\section*{Temperature of minimum germanium solubility in an HCl--H$_2$ gas}

\textbf{Result.} An ideal gas at fixed $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ is in equilibrium with pure solid Ge and carries germanium as GeCl$_4$ (pressure $p_4$) and GeCl$_2$ (pressure $p_2$). Let $h_4>0$ and $h_2<0$ be the temperature-independent enthalpies of
\begin{equation}
\mathrm{GeCl_4+2H_2\rightleftharpoons Ge+4HCl},\qquad
\mathrm{GeCl_2+H_2\rightleftharpoons Ge+2HCl}.
\end{equation}
A temperature $T_m>0$ at which
\begin{equation}
h_4p_4+h_2p_2=0 \label{min}
\end{equation}
is the unique minimum of $p_t=p_4+p_2$. Between two Ge surfaces in such gas, diffusion carries germanium from cold to hot if both lie below $T_m$, and from hot to cold if both lie above.

\textbf{Proof.} Let $\theta=1/T$. The equilibrium constants, with standard pressure $P^\circ=1$ bar, give
\begin{equation}
p_4=\frac{p_{\mathrm{HCl}}^4}{K_4\,p_{\mathrm{H_2}}^2P^\circ},\qquad
p_2=\frac{p_{\mathrm{HCl}}^2}{K_2\,p_{\mathrm{H_2}}}. \label{K}
\end{equation}
Since $d\ln K_i/d\theta=-h_i/R$, we have $d\ln p_i/d\theta=h_i/R$, and
\begin{equation}
\frac{dp_t}{d\theta}=\frac{h_4p_4+h_2p_2}{R},\qquad
\frac{d^2p_t}{d\theta^2}=\frac{h_4^2p_4+h_2^2p_2}{R^2}>0.
\end{equation}
Convexity makes the minimum unique; $p_t$ falls with $T$ below $T_m$ and rises above. For transport, assume uniform total pressure, a common diffusion coefficient, and no bulk flow or thermal diffusion. Gas reactions conserve germanium, so its flux runs from the surface with larger $p_t$ to the other.

\textbf{Problem.} The equilibrium gas at 1 bar holds 0.5 percent HCl and 99 percent H$_2$; argon balances the chlorides. These data are made for the exercise and rounded:
\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $p_4$ (Pa) & $p_2$ (Pa)\\ \hline
$T_a=500$ & 1.73 & 1.55\\
$T_b=600$ & 0.0106 & 2.61
\end{tabular}
\end{center}
Each pressure has an independent relative standard error $\varepsilon=2$ percent; temperatures and HCl and H$_2$ fractions are taken as exact. Find $h_i$, the reaction entropies $S_i$ and $T_m$.

\textbf{Answer.}
\begin{center}
\begin{tabular}{ccc}
 & $h_i$ (kJ/mol) & $S_i$ (J/(mol K))\\ \hline
GeCl$_4$ & $127.1\pm0.7$ & $169.3\pm1.3$\\
GeCl$_2$ & $-13.0\pm0.7$ & $-21.9\pm1.3$
\end{tabular}
\end{center}
The minimum lies at $T_m=538.2\pm1.0$ K, where $p_t=2.13$ Pa.

The plot below shows $p_4$, $p_2$ and their sum $p_t$ between $T_a$ and $T_b$, with the gas held at 1 bar, 0.5 percent HCl and 99 percent H$_2$. The steep fall of $p_4$ and the slow rise of $p_2$ balance at $T_m$, where GeCl$_2$ already carries 91 percent of the germanium in the gas.

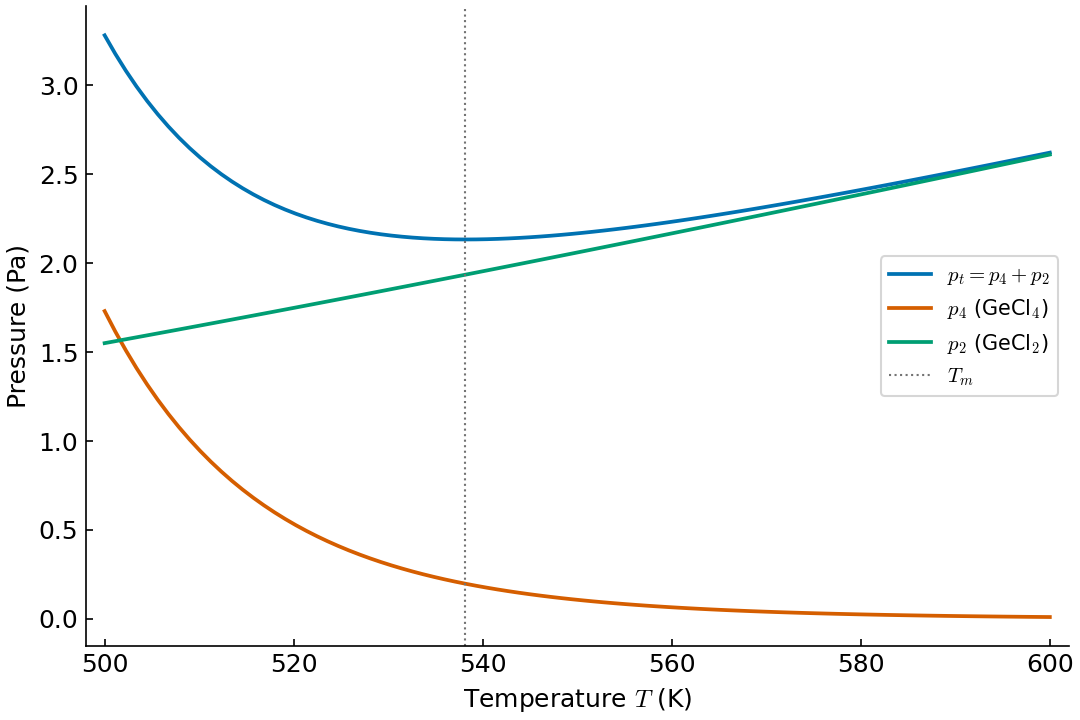

\textbf{Derivation.} Put $\Delta=1/T_a-1/T_b$, $L_4=\ln(p_{4a}/p_{4b})$ and $L_2=\ln(p_{2b}/p_{2a})$. Integrating $d\ln p_i/d\theta=h_i/R$ gives
\begin{equation}
h_4=\frac{RL_4}{\Delta},\qquad h_2=-\frac{RL_2}{\Delta},\qquad
S_i=\frac{h_i}{T_a}+R\ln K_i(T_a),
\end{equation}
with $K_i(T_a)$ from (\ref{K}). Inserting the exponentials $p_i(\theta)$ in (\ref{min}) gives
\begin{equation}
\frac1{T_m}=\frac1{T_a}+\frac{\Delta}{L_4+L_2}\ln\frac{L_2p_{2a}}{L_4p_{4a}}.
\end{equation}

\textbf{Errors.} Let $\delta_{ia},\delta_{ib}$ be small errors of $\ln p_{ia},\ln p_{ib}$. To first order,
\begin{equation}
\delta h_i=\frac{R(\delta_{ia}-\delta_{ib})}{\Delta},\qquad
\delta S_i=\frac{R}{\Delta}\left(\frac{\delta_{ia}}{T_b}-\frac{\delta_{ib}}{T_a}\right),
\end{equation}
because $\delta\ln K_i(T_a)=-\delta_{ia}$. Adding independent errors in quadrature,
\begin{equation}
\sigma_h=\frac{\sqrt2\,R\varepsilon}{\Delta},\qquad
\sigma_S=\frac{R\varepsilon}{\Delta}\sqrt{T_a^{-2}+T_b^{-2}}.
\end{equation}
With $w=(1/T_m-1/T_b)/\Delta$, varying the logarithm of $h_4p_4=-h_2p_2$ gives
\begin{equation}
\delta T_m=\frac{T_m^2\Delta}{L_4+L_2}\left(c_1\delta_{4a}+c_2\delta_{4b}+c_3\delta_{2a}+c_4\delta_{2b}\right),
\end{equation}
\begin{equation}
c_1=w+\frac1{L_4},\quad c_2=1-w-\frac1{L_4},\quad
c_3=\frac1{L_2}-w,\quad c_4=w-1-\frac1{L_2}.
\end{equation}
Hence
\begin{equation}
\sigma_T=\frac{T_m^2\Delta\,\varepsilon}{L_4+L_2}\sqrt{c_1^2+c_2^2+c_3^2+c_4^2}.
\end{equation}
Here $c_1,\ldots,c_4$ are $0.77$, $0.23$, $1.34$ and $-2.34$: the GeCl$_2$ pressure at $T_b$ contributes most to $\sigma_T$.